Discrete diffraction in a uniform waveguide array

Premises and conventions

I take an infinite row of identical, parallel waveguides, numbered by the integer n and spaced by the pitch Λ. The fields vary in time as exp(−iωt), so a wave moving towards +z carries the factor exp(+iβz). My premises are these.

(a) Each guide carries one forward mode of one polarisation, with the same real propagation constant β. There is no loss and no backward wave.
(b) The modes of different guides count as orthogonal. I normalise the amplitude a_n so that |a_n|² is the power in guide n divided by the launched power.
(c) A guide couples to its two nearest neighbours with a real constant κ > 0 that does not depend on n or z.
(d) At z = 0 all the power is in guide 0.

The coupled-mode equations are then

da_n/dz = iβ a_n + iκ (a_{n−1} + a_{n+1}).   (1)

I want the power P_n(z) = |a_n(z)|² and the rms width of this distribution.

What κ means for a pair of guides

To tie κ to a quantity that a mode calculation can supply, I look at two guides alone. Equation (1) becomes da_1/dz = iβa_1 + iκa_2 and da_2/dz = iβa_2 + iκa_1. Adding and subtracting gives

d(a_1 ± a_2)/dz = i(β ± κ)(a_1 ± a_2).

The even and odd supermodes therefore have propagation constants β + κ and β − κ. An effective index is λ/(2π) times a propagation constant, where λ is the vacuum wavelength. The index difference of the two supermodes is Δn = 2κ·λ/(2π), and so

κ = πΔn/λ.   (2)

Step 1: remove the common phase

I write a_n = A_n exp(iβz). The β terms cancel and P_n = |A_n|² is unchanged:

dA_n/dz = iκ (A_{n−1} + A_{n+1}),  A_n(0) = 1 for n = 0, and 0 otherwise.   (3)

The total power Σ|A_n|² is finite at the input, so I work with square-summable sequences. By the triangle inequality the right-hand side of (3) has a norm of at most 2κ times the norm of A. A linear equation with such a bounded generator has one solution for given input data, so any square-summable solution I find is the solution.

Step 2: go to the transverse phase q

I define

Ã(q,z) = Σ_n A_n(z) exp(−iqn),  −π < q ≤ π,   (4)

with the inverse A_n = (1/2π) ∫ Ã exp(iqn) dq, taken over −π to π. Here q is the phase step from one guide to the next. Shifting the summation index gives

Σ_n A_{n−1} exp(−iqn) = exp(−iq) Ã,
Σ_n A_{n+1} exp(−iqn) = exp(+iq) Ã.

The two factors add up to 2 cos q, and the infinite set (3) separates into one equation for each q:

dÃ/dz = 2iκ cos q · Ã,  hence  Ã(q,z) = Ã(q,0) exp(2iκz cos q).   (5)

With all the power in guide 0, the sum (4) at z = 0 has a single term and Ã(q,0) = 1. A single guide thus excites every q with equal weight.

Step 3: return to the guides

The inverse transform gives

A_n(z) = (1/2π) ∫ exp(inq + ix cos q) dq,  x = 2κz.   (6)

For integer n the Bessel function has the integral form

J_n(x) = (1/2π) ∫ exp(ix sin θ − inθ) dθ,

taken over any full period. I substitute θ = π/2 − q. Then sin θ = cos q and −nθ = nq − nπ/2, so the integral equals exp(−inπ/2) times the right-hand side of (6). Since exp(inπ/2) = iⁿ,

A_n(z) = iⁿ J_n(2κz),   (7)

P_n(z) = [J_n(2κz)]².   (8)

I check (7) by putting it back into (3). The identity 2J_n′ = J_{n−1} − J_{n+1} turns the left-hand side into κ iⁿ (J_{n−1} − J_{n+1}). On the right, i·iⁿ⁻¹ = iⁿ and i·iⁿ⁺¹ = −iⁿ, which gives the same expression. At z = 0, J_0(0) = 1 and the other orders vanish, as the input requires.

Because |Ã| = 1 at every z, Parseval's theorem gives Σ P_n = (1/2π) ∫ |Ã|² dq = 1. The power is conserved, and P_n can serve as a normalised distribution over n.

Step 4: the rms width

For integer order J_{−n} = (−1)ⁿ J_n. The pattern is therefore symmetric, P_{−n} = P_n, and its mean position is zero. The variance is then the second moment Σ n² P_n.

Differentiating (4) with respect to q multiplies each term by −in. The function Ã = exp(2iκz cos q) is smooth and periodic in q, so its derivative has the Fourier coefficients −inA_n and Parseval's theorem applies to it:

Σ n² P_n = (1/2π) ∫ |∂Ã/∂q|² dq.

From (5) with Ã(q,0) = 1, ∂Ã/∂q = −2iκz sin q · Ã. Its squared modulus is 4κ²z² sin² q. The average of sin² q over a period is 1/2, so

Σ n² P_n = 2κ²z²,   (9)

σ = √2 κz in units of the pitch, or √2 κzΛ as a length, for z ≥ 0.   (10)

The first step of the propagation confirms the factor. To lowest order in z, (3) gives A_{±1} = iκz. Each neighbour then holds the power κ²z² at distance 1, and the two together contribute 2κ²z² to the variance. Guides further out enter at higher powers of z. This agrees with (9).

Step 5: why the spread is linear in z

For a general input with finite second moment I use the rule that i∂/∂q acting on Ã multiplies A_n by n. Applied to (5), it gives

i ∂Ã/∂q = exp(2iκz cos q) · [i ∂Ã(q,0)/∂q + 2κz sin q · Ã(q,0)].

I multiply by the conjugate of Ã and average over q. For a normalised input the mean position becomes

⟨n⟩(z) = ⟨n⟩(0) + 2κz ⟨sin q⟩,   (11)

where the average of sin q is weighted with |Ã(q,0)|². Each transverse phase q thus contributes a constant slope of 2κ sin q guides per unit length.

With one guide excited, all q have equal weight. The slopes to the left and right cancel in the mean, while their mean square is 2κ². Multiplied by z², this is the variance (9).

A relative phase at the input can break the balance. Let guides 0 and 1 carry equal power with A_1 = iA_0. Then Ã(q,0) = [1 + i exp(−iq)]/√2 up to a constant phase, and |Ã(q,0)|² = 1 + sin q. The weighted average of sin q is 1/2. By (11) the mean position moves from 1/2 to 1/2 + κz.

Step 6: an array with ends

A chip has a finite number of guides, so I need the solution for guides −M to M with the input at the centre. I keep the same β and κ up to the last guide. The end guides then obey (3) if I add fictitious guides at n = ±(M+1) and hold their amplitudes at zero. Mirror images of the input do this:

B_n(z) = Σ_m (−1)^m A_{n−2m(M+1)}(z),  m over all integers,   (12)

with A_n from (7). The bound |J_k(x)| ≤ (x/2)^k/k! for real x ≥ 0 and k ≥ 0 makes the sum converge absolutely.

Each term of (12) solves (3), and so does the sum. At z = 0 the term m = 0 supplies the input in guide 0, while the other images start outside the array. At n = M+1 the terms m and 1−m have opposite signs and the indices ±(M+1)(1−2m). From (7) and the parity of J_n I get A_{−k} = A_k, so these terms cancel in pairs. The same pairing, with m and −1−m, works at n = −(M+1). Hence (12) is the solution for the finite array, and the terms with m ≠ 0 are the reflections from its ends.

Numerical illustration: a silicon strip array

I take a model array of silicon strips at λ = 1550 nm with a gap of 200 nm. The strip width is an assumed 450 nm, so the pitch is Λ = 650 nm. For an isolated pair at the same wavelength and gap I assume a supermode index difference of Δn = 0.02. The results below belong to this model.

Equation (2) gives

κ = π × 0.02 / (1550 nm) = 0.0405 µm⁻¹.

After a chosen length of z = 80 µm,

κz = 3.24,  2κz = 6.49.

Equation (8) gives the following share of the launched power in each guide. Guide −n has the same share as guide n.

n = 0:  6.65 %
n = 1:  2.49 %
n = 2:  9.40 %
n = 3:  0.0975 %
n = 4:  7.71 %
n = 5:  14.0 %
n = 6:  8.91 %
n = 7:  3.19 %
n = 8:  0.757 %

Among the listed guides, n = 5 and its mirror partner carry the largest share, more than the guide that was excited.

The length z runs from 0 to 80 µm in the plot of P_n from (8) for four of the guides, with κ fixed at 0.0405 µm⁻¹. Guide 0 is first empty at z = 29.7 µm and then partly refills. The first maximum comes later and is lower the further a guide lies from the input, and at the end of the range n = 5 has the largest share of the four.

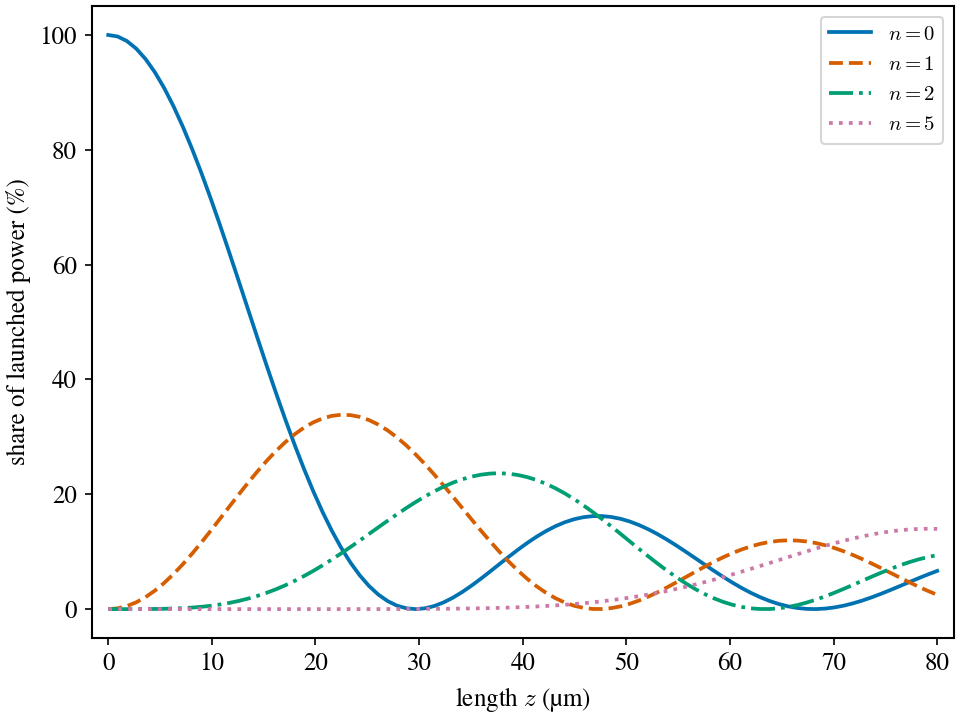

Equation (10) gives the width:

σ = √2 × 3.24 = 4.59 pitches,
σΛ = 2.98 µm.

To see whether the ends matter, I solve (3) for 41 guides, numbered −20 to 20, with a matrix exponential. The rms width is 4.5862 pitches, against 4.5862 from (10). In this model array, light launched into the central strip spreads over 80 µm to an rms width of 2.98 µm.